Copper left in silicon after Scheil freezing and an acid leach

A copper-alloyed silicon melt holds 100 mol of atoms, silicon and copper together. Its copper mole fraction is C₀ = 0.2, so it holds 20 mol of copper. The melt freezes, the solid is parted into loose silicon grains, and acid leaches the grains without any crushing. The task is to find the fraction of the copper that stays in the grains.

Conventions and premises

All amounts are counted in moles of atoms, and all compositions are mole fractions of copper. The liquid fraction φ is the amount of liquid divided by the amount of the original melt. The distribution coefficient k is the copper mole fraction in the solid now forming, divided by that in the liquid.

1. The coefficient k is constant, with 0 < k < 1. Its assumed value is 0.0004.
2. Copper does not diffuse in the solid, and the liquid is mixed.
3. Primary silicon freezes until the liquid reaches the eutectic composition Cₑ, with C₀ < Cₑ. The assumed value is Cₑ = 0.7. The remaining liquid then freezes as eutectic of overall composition Cₑ.
4. The acid dissolves all eutectic that it can reach, including the silicon in it. It neither dissolves primary silicon nor passes through it.

Since k and Cₑ are assumed, the numbers below describe this model melt.

One made-up reading completes the data. After the first leach the grains are crushed until every eutectic pocket is open, and they are leached again. The second leach brings 1.00 mol of copper into solution.

Wrong attempt

The following five lines lead to a wrong answer for the uncrushed grains.

Line 1. Scheil freezing gives the liquid composition C_L = C₀ φ^(k−1).

Line 2. Setting C_L = Cₑ gives the last liquid fraction f = (C₀/Cₑ)^(1/(1−k)) = 0.286.

Line 3. The last liquid holds the fraction f Cₑ/C₀ = f^k of the copper.

Line 4. The acid dissolves eutectic, so the whole fraction f^k leaves the grains.

Line 5. The fraction left in the grains is therefore 1 − f^k = 5.01 × 10⁻⁴, which is 0.0100 mol of copper.

The symptom

According to line 5, all the copper left after the first leach sits in primary silicon. The acid does not dissolve primary silicon, so the second leach should bring out no copper at all.

The reading is 1.00 mol. That is 99.8 times the entire amount of copper that line 5 leaves in the grains. A leach cannot extract more copper than the grains contain, so line 5 contradicts the copper balance.

A limiting case shows the same fault without any reading. Suppose that every eutectic pocket were enclosed in primary silicon. The acid would reach no eutectic, and all the copper would remain. The retained fraction would have to be 1, yet line 5 would still give 1 − f^k.

The faulty line

Line 4 is at fault. Line 3 says where the copper is: the fraction f^k is in the eutectic. Line 4 turns this location into a removal, and so assumes that acid reaches every pocket. A pocket enclosed within an uncrushed grain is surrounded by primary silicon, which by premise 4 the acid cannot cross. Its copper stays.

Lines 1 to 3 stand, as the following derivation shows.

Mended derivation

Step 1: composition of the liquid. Per mole of original melt, the liquid holds φ C_L moles of copper. When φ changes by dφ, which is negative during freezing, the new solid takes up copper at the mole fraction k C_L. The copper balance of the liquid is

d(φ C_L) = k C_L dφ.

Expanding the left side and dividing by φ C_L gives

dC_L/C_L = (k − 1) dφ/φ.

With C_L = C₀ at φ = 1, integration gives

C_L = C₀ φ^(k−1).

Step 2: amount of eutectic. Because k < 1, C_L rises as φ falls. It reaches Cₑ at

f = (C₀/Cₑ)^(1/(1−k)).

Step 3: effect of sealing. A pocket of liquid may become enclosed before the eutectic forms. Let this happen at liquid fraction φ₁, where the liquid has the composition C₁ = C₀ φ₁^(k−1). Let the pocket exchange no atoms with the rest, and let premises 1 to 3 hold inside it. By step 2, the fraction of its liquid that becomes eutectic is

(C₁/Cₑ)^(1/(1−k)) = f/φ₁.

The liquid outside the pocket gives the same fraction. The total eutectic fraction is therefore φ₁ · f/φ₁ = f, with or without sealing. Enclosure changes the access of the acid and leaves the freezing result unchanged.

Step 4: copper in each part of the solid. The primary silicon takes up

∫ k C₀ φ^(k−1) dφ from f to 1 = C₀ (1 − f^k)

moles of copper per mole of melt. Dividing by C₀ gives the fraction 1 − f^k of all copper. The eutectic holds the remaining fraction f^k.

Step 5: access. Let p be the fraction of the eutectic that lies in enclosed pockets. All eutectic has the overall composition Cₑ, so these pockets hold the fraction p of the eutectic copper. The first leach removes (1 − p) f^k of all copper. The retained fraction is

R = 1 − (1 − p) f^k = (1 − f^k) + p f^k.

The first term is copper in primary silicon, and the second is copper in enclosed eutectic. If no pocket is enclosed, p = 0 and R = 1 − f^k. If all are enclosed, p = 1 and R = 1, as the limiting case requires.

Step 6: the enclosed fraction from the reading. Crushing opened every pocket before the second leach. That leach therefore removed all the enclosed eutectic and no primary silicon. With n₀ for the total copper and n₂ for the copper in the second leach,

n₂ = p n₀ f^k, so p = n₂/(n₀ f^k) = 0.0500.

The retained fraction after the first leach is

R = 0.0505, or 1.01 mol of copper.

The first leach removes 19.0 mol. Adding the 1.00 mol from the second leach and the 0.0100 mol in primary silicon restores the original 20 mol.

Size of the error

The wrong attempt understates the retained fraction by

R − (1 − f^k) = p f^k = n₂/n₀ = 0.0500.

This difference contains neither k nor Cₑ once n₂ has been measured, so the two assumed values do not affect it. They do affect the ratio of the two answers:

R/(1 − f^k) = 101.

In this model, enclosed pockets hold the fraction 0.990 of the retained copper.

The error also appears in the average composition of the leached grains. Per mole of original melt, the grains consist of 1 − f moles of primary silicon, including its dissolved copper, and p f moles of enclosed eutectic. Their average copper mole fraction is

X = C₀ R/(1 − f + p f) = 0.0139.

The wrong attempt omits the enclosed eutectic from both the copper and the total amount. It gives

C₀ (1 − f^k)/(1 − f) = 1.40 × 10⁻⁴.

How crushing restores the simple formula

A geometric model links the retained fraction to fragment size. Let the enclosed pockets be separate spheres of equal diameter d, with the assumed value 0.1 mm. Let crushing cut the grains along three perpendicular sets of parallel planes with spacing L. The position of each set is random, uniform over one spacing, and independent of the other two.

Along one axis, the centre of a pocket lies at a uniformly distributed distance between 0 and L from the plane below it. No plane of that set cuts the pocket if this distance lies between d/2 and L − d/2. For L ≥ d, the probability is 1 − d/L. The three axes are independent, so a pocket remains enclosed with probability (1 − d/L)³.

If a plane does cut a pocket, each resulting piece has a face on a cut, and acid can enter it. Eutectic that was already connected to the outside also stays accessible: each piece of it touches either the old surface or a cut.

The expected enclosed fraction is thus p (1 − d/L)³, and the expected retained fraction after leaching the fragments is

R(L) = 1 − [1 − p (1 − d/L)³] f^k, for L ≥ d.

The model gives:

Uncrushed grains: R = 0.0505
L = 2 mm: R = 0.0434
L = 0.5 mm: R = 0.0261
L = 0.2 mm: R = 0.00675
L = d = 0.1 mm: R = 5.01 × 10⁻⁴

For L < d, no pocket fits between neighbouring planes, so every pocket is cut. The result for all L ≤ d is 1 − f^k. The answer of the wrong attempt thus becomes correct once the crushing opens every pocket.

Choosing a fragment size

Suppose that the retained fraction may be at most R_t = 0.01. Solving R(L) = R_t for the probability of enclosure gives

s = (1 − d/L)³ = [R_t − (1 − f^k)]/(p f^k) = 0.190.

The largest permitted spacing is then

L_t = d/(1 − s^(1/3)) = 0.235 mm.

This solution applies when R_t is at least 1 − f^k and less than the uncrushed value R. Both conditions hold here. Since R(L) increases with L, every smaller spacing also meets the requirement on average. A limit below 1 − f^k cannot be met by crushing and leaching under these premises, because that copper is in the primary silicon.

How closely must the cuts be spaced to bring the retained copper below the limit R_t? The plot shows the expected retained fraction against the spacing L, with C₀ = 0.2, k = 0.0004, Cₑ = 0.7, d = 0.1 mm and p = 0.0500 held fixed. The curve stays at its floor 1 − f^k up to L = d, then rises steeply, crosses the limit at L_t = 0.235 mm and approaches the uncrushed value at wide spacings.

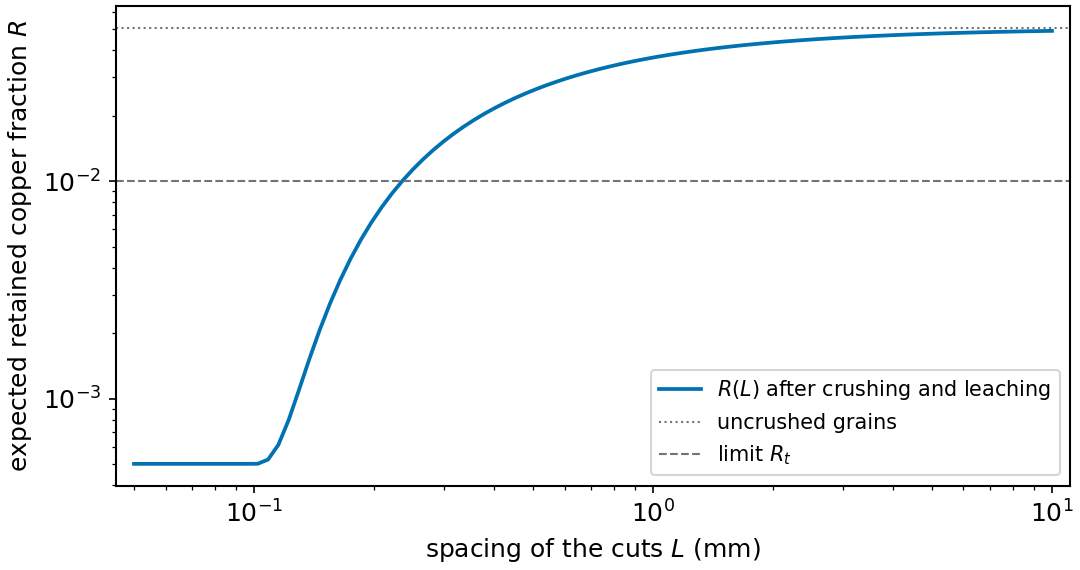

